## Problem

A gallium nitride channel holds a two-dimensional electron gas of sheet density $n$ in its lowest subband. Find the mobility set by longitudinal acoustic phonons through the unscreened deformation potential $D$, for $D$ between 8 and 12 eV.

| Quantity | Value | Origin |
|---|---|---|
| temperature $T$ | 77 K | given |
| sheet density $n$ | 10¹² cm⁻² | given |
| deformation potential $D$ | 8, 10, 12 eV | given |
| stiffness $C_{33}$ | 398 GPa | compiled value, Oses 2018 |
| stiffness $C_{11}$ | 390 GPa | compiled value, Oses 2018 |
| static relative permittivity along $c$ | 10.4 | compiled value, Ioffe Institute |
| isotropic effective mass $m/m_e$ | 0.2 | assumed |
| mass density $\rho$ | 6000 kg/m³ | assumed |

Premises: the compiled values are used unchanged at 77 K. The barrier is impenetrable, and the permittivity $\varepsilon$ is the same on both sides of the interface. The electric field vanishes deep in the channel layer. The phonons are bulk modes of one longitudinal speed $v_l$, with $\rho v_l^2=C_{33}$. Scattering is elastic and obeys equipartition, $\hbar\omega\ll k_BT$. No other scattering mechanism acts.

Conventions: $e>0$, SI units, $z>0$ points into the channel along $c$, and $\mathbf q$ and $q_z$ are the in-plane and normal parts of the phonon wavevector $\mathbf Q$. The Fang-Howard envelope is

$$\psi(z)=\sqrt{b^3/2}\;z\,e^{-bz/2},\qquad z>0 .$$

## Solution, with comments in the margin

### The line for $b$

$$b^3=\frac{33\,m e^2 n}{8\,\varepsilon\hbar^2}$$

**Which energy is minimised?** It is the total energy per electron, in which each pair interaction counts once. The mean Hartree potential energy counts each pair twice. The field energy gives the right count directly.

The fraction of electrons deeper than $z$ is

$$S(z)=\int_z^\infty\psi^2dz'=e^{-bz}\left(1+bz+\tfrac12b^2z^2\right).$$

Since the field vanishes at depth, Gauss's law gives its magnitude as $enS/\varepsilon$. The field energy per electron is therefore

$$\frac1n\int_0^\infty\frac{\varepsilon}{2}\left(\frac{enS}{\varepsilon}\right)^2dz
=\frac{e^2n}{2\varepsilon}\cdot\frac{33}{16\,b}.$$

The field at $z<0$ depends on the total charge $en$ and not on its spread, so it adds no term in $b$.

**Where is the kinetic part?** From $\int(\psi')^2dz=b^2/4$ it is $\hbar^2b^2/(8m)$. The sum to be minimised is

$$E(b)=\frac{\hbar^2b^2}{8m}+\frac{33\,e^2n}{32\,\varepsilon b},$$

and $dE/db=0$ gives the line above.

**Numbers.** With $m=$ 1.82 × 10⁻³¹ kg, $\varepsilon=$ 9.21 × 10⁻¹¹ F/m and $n=$ 1.00 × 10¹⁶ m⁻², the result is $b=$ 5.73 × 10⁸ m⁻¹. The mean depth $\langle z\rangle=3/b$ is 5.23 nm.

### The line for the transition rate

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{A\,\rho v_l^2}\left(\int_0^\infty\psi^4dz\right)\delta(E_{\mathbf k'}-E_{\mathbf k})$$

Here $A$ is the area of the gas.

**Where did the phonon wavevector go?** The coupling is $D\,\nabla\!\cdot\mathbf u$. In a volume $AL$ a longitudinal mode has the squared amplitude $\hbar/(2\rho AL\omega)$, and the divergence supplies $Q^2$. Adding absorption, with weight $N$, and emission, with weight $N+1$, gives

$$\frac{D^2\hbar Q^2}{2\rho AL\,\omega}\,(2N+1)\;\to\;\frac{D^2\hbar Q^2}{2\rho AL\,\omega}\cdot\frac{2k_BT}{\hbar\omega}=\frac{D^2k_BT}{\rho v_l^2AL}.$$

The factor $Q^2$ cancels because $\omega=v_lQ$.

**Why may the "+1" of emission be dropped?** Let $x=\hbar\omega/k_BT$. For small $x$, $N=1/x-1/2+x/12-\dots$, so $2N+1=2/x+x/6-\dots$. The constant terms cancel between the two processes, and the first relative correction is $x^2/12$.

**Why does $\psi^4$ appear?** In-plane momentum is conserved, which fixes $\mathbf q$. The component $q_z$ remains free and must be summed, with weight

$$|I(q_z)|^2=\left|\int_0^\infty\psi^2e^{iq_zz}dz\right|^2=\frac{1}{(1+q_z^2/b^2)^3}.$$

The sum over $q_z$ becomes $(L/2\pi)\int dq_z$, and Parseval's theorem gives

$$\frac1{2\pi}\int_{-\infty}^{\infty}|I|^2dq_z=\int_0^\infty\psi^4dz=\frac{b^6}{4}\cdot\frac{4!}{(2b)^5}=\frac{3b}{16}.$$

The length $L$ cancels. A narrower envelope has a larger $b$, admits a wider range of $q_z$ and scatters more strongly.

### The line for the relaxation time

$$\frac1\tau=\frac{3\,b\,m\,D^2k_BT}{16\,\hbar^3\rho v_l^2}$$

**Which density of states?** The phonon does not flip the spin, so the final states are counted for one spin: $m/(2\pi\hbar^2)$ per area and energy. The value for both spins would double the rate.

**What happened to $1-\cos\theta$?** The rate $W$ does not depend on the scattering angle $\theta$. The average of $1-\cos\theta$ over the circle is 1, so the momentum relaxation rate equals the total scattering rate:

$$\frac1\tau=\frac{2\pi}{\hbar}\cdot\frac{D^2k_BT}{\rho v_l^2}\cdot\frac{3b}{16}\cdot\frac{m}{2\pi\hbar^2}.$$

**Where are the Pauli factors?** For elastic scattering $W_{\mathbf k\mathbf k'}=W_{\mathbf k'\mathbf k}$. The net flow between two states is then

$$W\left[f(1-f')-f'(1-f)\right]=W(f-f'),$$

and the blocking terms cancel at any degeneracy.

### The line for the mobility

$$\boxed{\;\mu=\frac{e\tau}{m}=\frac{16\,e\hbar^3\rho v_l^2}{3\,b\,m^2D^2k_BT}\;}$$

**Why is there no average over energy?** The time $\tau$ contains no electron energy. In a weak in-plane field the linearised Boltzmann equation gives the conductivity

$$\sigma=\frac{e^2\tau}{m}\,g\int_0^\infty E\left(-\frac{\partial f_0}{\partial E}\right)dE
=\frac{e^2\tau}{m}\,g\int_0^\infty f_0\,dE=\frac{ne^2\tau}{m},$$

where $g=m/(\pi\hbar^2)$ includes both spins. The middle step is an integration by parts. The result needs neither a degenerate nor a dilute gas.

**Do the units close?** The right-hand side has the units

$$\frac{\mathrm{C\,(J\,s)^3\,J\,m^{-3}}}{\mathrm{m^{-1}\,kg^2\,J^2\,J}}=\mathrm{\frac{C\,s}{kg}}=\mathrm{\frac{m^2}{V\,s}}.$$

**Numbers.** At 77 K, $k_BT=$ 1.06 × 10⁻²¹ J. For $D=$ 10 eV $=$ 1.60 × 10⁻¹⁸ J, the formula gives $\mu=$ 7.68 m²/(V s). The three cases are:

| $D$ (eV) | $\tau$ (ps) | $\mu$ (cm²/(V s)) |
|---|---|---|
| 8 | 13.6 | 1.20 × 10⁵ |
| 10 | 8.73 | 7.68 × 10⁴ |
| 12 | 6.07 | 5.33 × 10⁴ |

These are mobilities of the model, since they rest on the assumed mass. Between the ends of the range the mobility changes by the factor $(D_{\max}/D_{\min})^2=9/4$.

**Which stiffness stands for $\rho v_l^2$?** With piezoelectric stiffening neglected, a longitudinal wave along $c$ has $\rho v_l^2=C_{33}$, and one in the basal plane has $\rho v_l^2=C_{11}$. Replacing the first by the second throughout multiplies every mobility in the table by 0.980. The density $\rho$ does not enter separately.

### The line for the scaling

$$\mu=\frac{16\,e\hbar^3\rho v_l^2}{3\,m^2D^2k_BT}\left(\frac{8\,\varepsilon\hbar^2}{33\,me^2n}\right)^{1/3}\;\propto\;n^{-1/3}\,T^{-1}$$

**What is held fixed?** The power of $T$ holds at constant $n$, $m$, $\varepsilon$, $D$ and stiffness. The mass enters as $m^{-7/3}$: two powers stand in the mobility formula, and one third comes from $b$.

**When does the power of $n$ change?** Suppose a fixed uniform field $eN_d/\varepsilon$ also presses the electrons to the interface, where $N_d$ is the sheet density of the charge behind it. This removes the premise of zero field at depth. The energy per electron gains $(e^2N_d/\varepsilon)\langle z\rangle=3e^2N_d/(\varepsilon b)$, and the minimum moves to

$$b^3=\frac{12\,me^2}{\varepsilon\hbar^2}\left(N_d+\frac{11}{32}n\right).$$

The local exponent becomes

$$\frac{\partial\ln\mu}{\partial\ln n}=-\frac13\,\frac{11n}{11n+32N_d}.$$

It equals $-1/3$ at $N_d=0$ and tends to zero for $N_d\gg n$.

With fixed charge behind the interface, the mobility levels off toward low density, while the line for $N_d=0$ keeps its slope of $-1/3$. The plot shows the equipartition mobility $\mu$ against $n$ for three values of $N_d$, at $T=$ 77 K and $D=$ 10 eV, with the mass, permittivity and stiffness $C_{33}$ of the table.

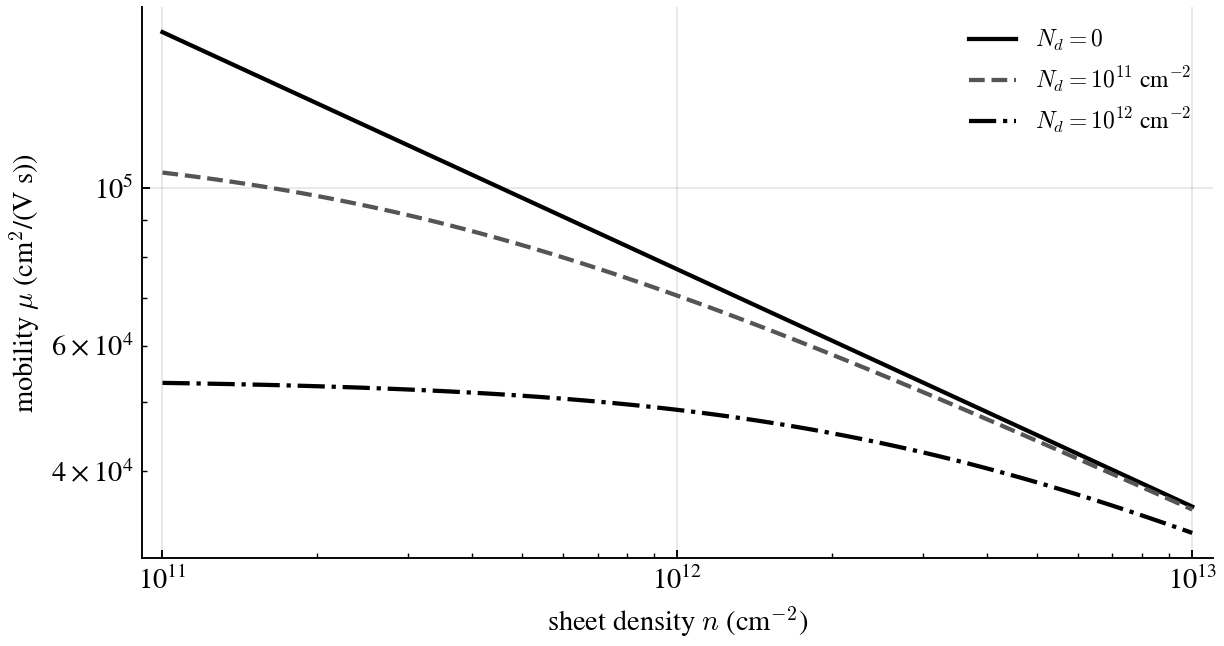

### The line "in the equipartition regime"

**Which phonon energy must be compared with $k_BT$?** Both components of $\mathbf Q$ count. For an electron of wavenumber $k$, elastic scattering gives $q^2=2k^2(1-\cos\theta)$. Weighted with $1-\cos\theta$, its mean is $3k^2$. Weighted with $|I|^2$, the mean of $q_z^2$ is $b^2/3$. Hence

$$\langle x^2\rangle=\left(\frac{\hbar v_l}{k_BT}\right)^2\left(3k^2+\frac{b^2}{3}\right).$$

**How large is the error?** Equipartition replaces $(x/2)\coth(x/2)$ by 1. The series

$$y\coth y=1+2\sum_{j=1}^\infty\frac{y^2}{y^2+j^2\pi^2}\le1+\frac{y^2}{3},\qquad y=\frac x2,$$

bounds the relative increase of the elastic rate by $\langle x^2\rangle/12$.

The assumed density gives $v_l=\sqrt{C_{33}/\rho}=$ 8140 m/s. At $k=k_F=\sqrt{2\pi n}=$ 2.51 × 10⁸ m⁻¹ the bound is 1.6 %. Integrating the full Bose factor over $\theta$ and $q_z$ multiplies the elastic rate at $k_F$ by 1.016.

**Does the same hold at a higher density?** The two terms of $\langle x^2\rangle$ at $k_F$ grow as $n$ and $n^{2/3}$. At ten times the given density and the same temperature, the factor at the new $k_F$ is 1.126. The correction thus grows with $n$, and the law $n^{-1/3}T^{-1}$ requires $\langle x^2\rangle/12\ll1$ at each density and temperature to which it is applied.